# Lissajous frequency-modulated readout: comments on amplitude mismatch

**On the model.** A model of a polysilicon two-axis resonator has two modes of equal modal mass, with displacements $x$ and $y$ and angular natural frequencies $\omega_x$ and $\omega_y$. The split is $\delta=\omega_y-\omega_x>0$. In a frame turning at the constant rate $\Omega>0$,

$$\ddot x+\omega_x^2x=2k\Omega\,\dot y+g_x\dot x,\qquad \ddot y+\omega_y^2y=-2k\Omega\,\dot x+g_y\dot y .$$

These equations fix the sign convention for $\Omega$. The number $k$ is the angular gain. Each coefficient $g$ combines damping with the action of a controller that holds the cycle-averaged amplitude, $X$ or $Y$, constant. The quantities $\delta$, $k\Omega$, $|g_x|$ and $|g_y|$ are taken as small compared with $\omega_x$, and results are kept to leading order in them.

The split is $\delta/2\pi=$ 100 Hz, the rate is 2 rad/s, and the angular gain is an assumed 0.8.

**The question.** Let $A$ be half the peak-to-peak swing of the sum of the two instantaneous angular frequencies. Initially $X=Y$. How does $A$ respond, in sign and size, to each of these changes, made separately?

1. $Y$ is lowered by 10%.
2. $Y$ is raised by 10%.
3. Both amplitudes are raised by 10%.
4. The split is doubled.
5. $Y$ is lowered by 1%, but from a standing ratio $X/Y=$ 1.2 instead of from equality.

**On "instantaneous frequency".** The phase is defined by $x=X\cos\varphi_x$ and $\dot x=-\omega_xX\sin\varphi_x$, so $\tan\varphi_x=-\dot x/(\omega_xx)$. Differentiating, and writing $F_x$ for the whole right-hand side of the $x$ equation, gives

$$\dot\varphi_x=\frac{\dot x^2-x\ddot x}{\omega_xX^2}=\omega_x-\frac{F_x\cos\varphi_x}{\omega_xX}.$$

A force thus shifts the frequency through its component in phase with displacement. The $y$ mode obeys the same formula with its own symbols.

**On the Coriolis term.** Let $\Delta=\varphi_y-\varphi_x$. This phase difference changes little during one vibration cycle, so it is held fixed in the cycle average. The two averages needed are

$$\langle\sin\varphi_y\cos\varphi_x\rangle=\tfrac12\sin\Delta,\qquad \langle\sin\varphi_x\cos\varphi_y\rangle=-\tfrac12\sin\Delta .$$

The Coriolis terms are $-2k\Omega\,\omega_yY\sin\varphi_y$ in $F_x$ and $+2k\Omega\,\omega_xX\sin\varphi_x$ in $F_y$. At leading order $\omega_y/\omega_x$ is replaced by 1, and

$$\dot\varphi_x=\omega_x+k\Omega\frac YX\sin\Delta,\qquad \dot\varphi_y=\omega_y+k\Omega\frac XY\sin\Delta .$$

The opposite signs of the Coriolis forces meet opposite signs of the averages. The two frequency shifts therefore have the same sign, and they add in the sum.

**On "held at amplitudes $X$ and $Y$".** The controller force is proportional to velocity. Its contribution to the frequency contains $\langle\sin\varphi\cos\varphi\rangle=0$, so it leaves the averaged frequency unchanged. It still has work to do. The averaged amplitude equation is

$$\dot X=-\frac{\langle F_x\sin\varphi_x\rangle}{\omega_x}=\frac{g_xX}{2}+k\Omega Y\cos\Delta ,$$

and $\dot X=0$ requires $g_x=-2k\Omega(Y/X)\cos\Delta$. The controller cancels the Coriolis component in phase with velocity and leaves the component that shifts the frequency.

**On the sum.** With $r=X/Y$,

$$\dot\varphi_x+\dot\varphi_y=\omega_x+\omega_y+k\Omega\left(r+\frac1r\right)\sin\Delta .$$

When $\Delta$ runs through a full turn, $\sin\Delta$ reaches both $+1$ and $-1$. Hence

$$A=k\Omega\left(r+\frac1r\right),\qquad A_0=2k\Omega\ \text{ at } r=1 .$$

**On "modulated at the split frequency".** Subtracting the two frequencies gives

$$\dot\Delta=\delta+b\sin\Delta,\qquad b=k\Omega\left(r-\frac1r\right).$$

At $r=1$ the phase difference advances uniformly at $\delta$. For $r\ne1$ and $|b|<\delta$ it still makes full turns, and the time for one turn is

$$\int_0^{2\pi}\frac{d\Delta}{\delta+b\sin\Delta}=\frac{2\pi}{\sqrt{\delta^2-b^2}} .$$

Mismatch therefore lowers the beat frequency at second order in $b/\delta$. For change 1 the relative lowering is 1.45 × 10⁻⁷. The swing $A$ does not depend on this slight non-uniformity, because it is set by the extremes of $\sin\Delta$.

**Prediction by reasoning.** The product of $X/Y$ and $Y/X$ is 1. Starting from equality, a factor $s>0$ on one ratio brings $1/s$ on the other, and

$$s+\frac1s-2=\left(\sqrt s-\frac1{\sqrt s}\right)^2\ge0 .$$

- **Changes 1 and 2:** $A$ rises in both cases. One mode's modulation gains to first order what the other loses, so the rise is of second order.
- **Change 3:** $A$ stays the same, because both ratios stay the same.
- **Change 4:** $A$ stays the same, because $\delta$ does not enter it. The modulation becomes twice as fast, so each half-beat has half the time to accumulate phase. The phase excursion halves.
- **Change 5:** $A$ rises to first order. The two ratios change by opposite fractions, equal to first order, but $X/Y$ is now the larger term and its gain outweighs the loss. A small increase of $Y$ would lower $A$.

**Prediction by calculation.** Let $Y=(1+\varepsilon)X$ with $\varepsilon>-1$. Then

$$\frac{A}{A_0}-1=\frac12\left(1+\varepsilon+\frac1{1+\varepsilon}\right)-1=\frac{\varepsilon^2}{2(1+\varepsilon)} .$$

The leading term is $\varepsilon^2/2$. The denominator makes a reduction of $Y$ count for more than an equal increase. For a standing mismatch, differentiation gives the fractional sensitivity

$$\frac{d\ln A}{d\ln r}=\frac{r^2-1}{r^2+1},$$

which vanishes at $r=1$ and is positive for $r>1$.

The amplitude ratio $r=X/Y$ is varied in the plot at fixed $k\Omega$, and each frequency swing is divided by its own value at $r=1$. The swings of the two single frequencies cross there with opposite slopes, while that of their sum, $A/A_0$, has a flat minimum. At the standing ratio of 1.2, marked by the vertical line, the curve of the sum already slopes upwards.

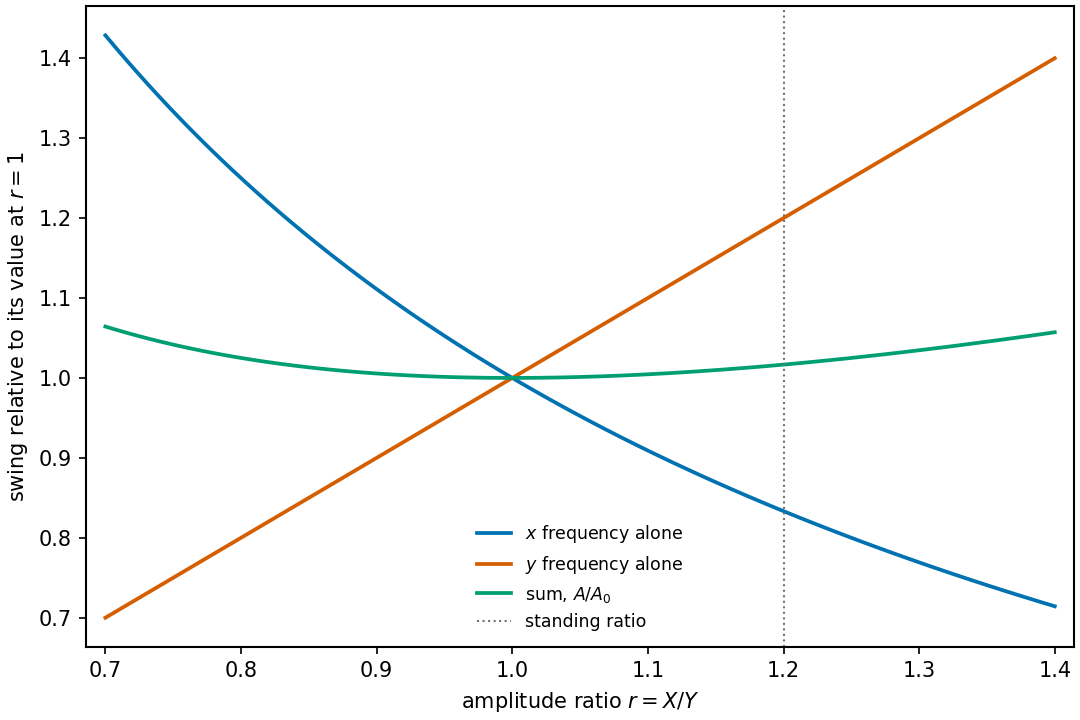

| Change | $A/2\pi$ before (Hz) | $A/2\pi$ after (Hz) | Relative change of $A$ |
|---|---|---|---|
| 1. $Y$ lowered | 0.50930 | 0.51213 | +0.556% |
| 2. $Y$ raised | 0.50930 | 0.51161 | +0.455% |
| 3. Both raised | 0.50930 | 0.50930 | 0 |
| 4. Split doubled | 0.50930 | 0.50930 | 0 |
| 5. $Y$ lowered from standing mismatch | 0.51778 | 0.51875 | +0.186% |

**On the cancellation in change 1.** The modulation of the $x$ frequency falls by 10%, while that of the $y$ frequency rises by 11.1%. The two modulations were equal at the start, so the relative change of their sum is the mean of these two changes, +0.556%. Reading one mode alone would give a first-order error in the scale factor.

**On the phase in change 4.** At $r=1$, integrating the sum frequency over time gives the phase modulation $-(2k\Omega/\delta)\cos\Delta$. Its peak falls from 5.09 mrad to 2.55 mrad when the split doubles. A frequency readout keeps its scale factor $2k$, while a readout of the phase excursion loses half its response.

**On the meaning of "immunity" in change 5.** The same 1% reduction of $Y$ made from equality would raise $A$ by 0.00505%. From the standing mismatch the rise is 36.9 times as large. The quadratic insensitivity belongs to the point $X=Y$; away from it, a small amplitude drift enters the scale factor linearly.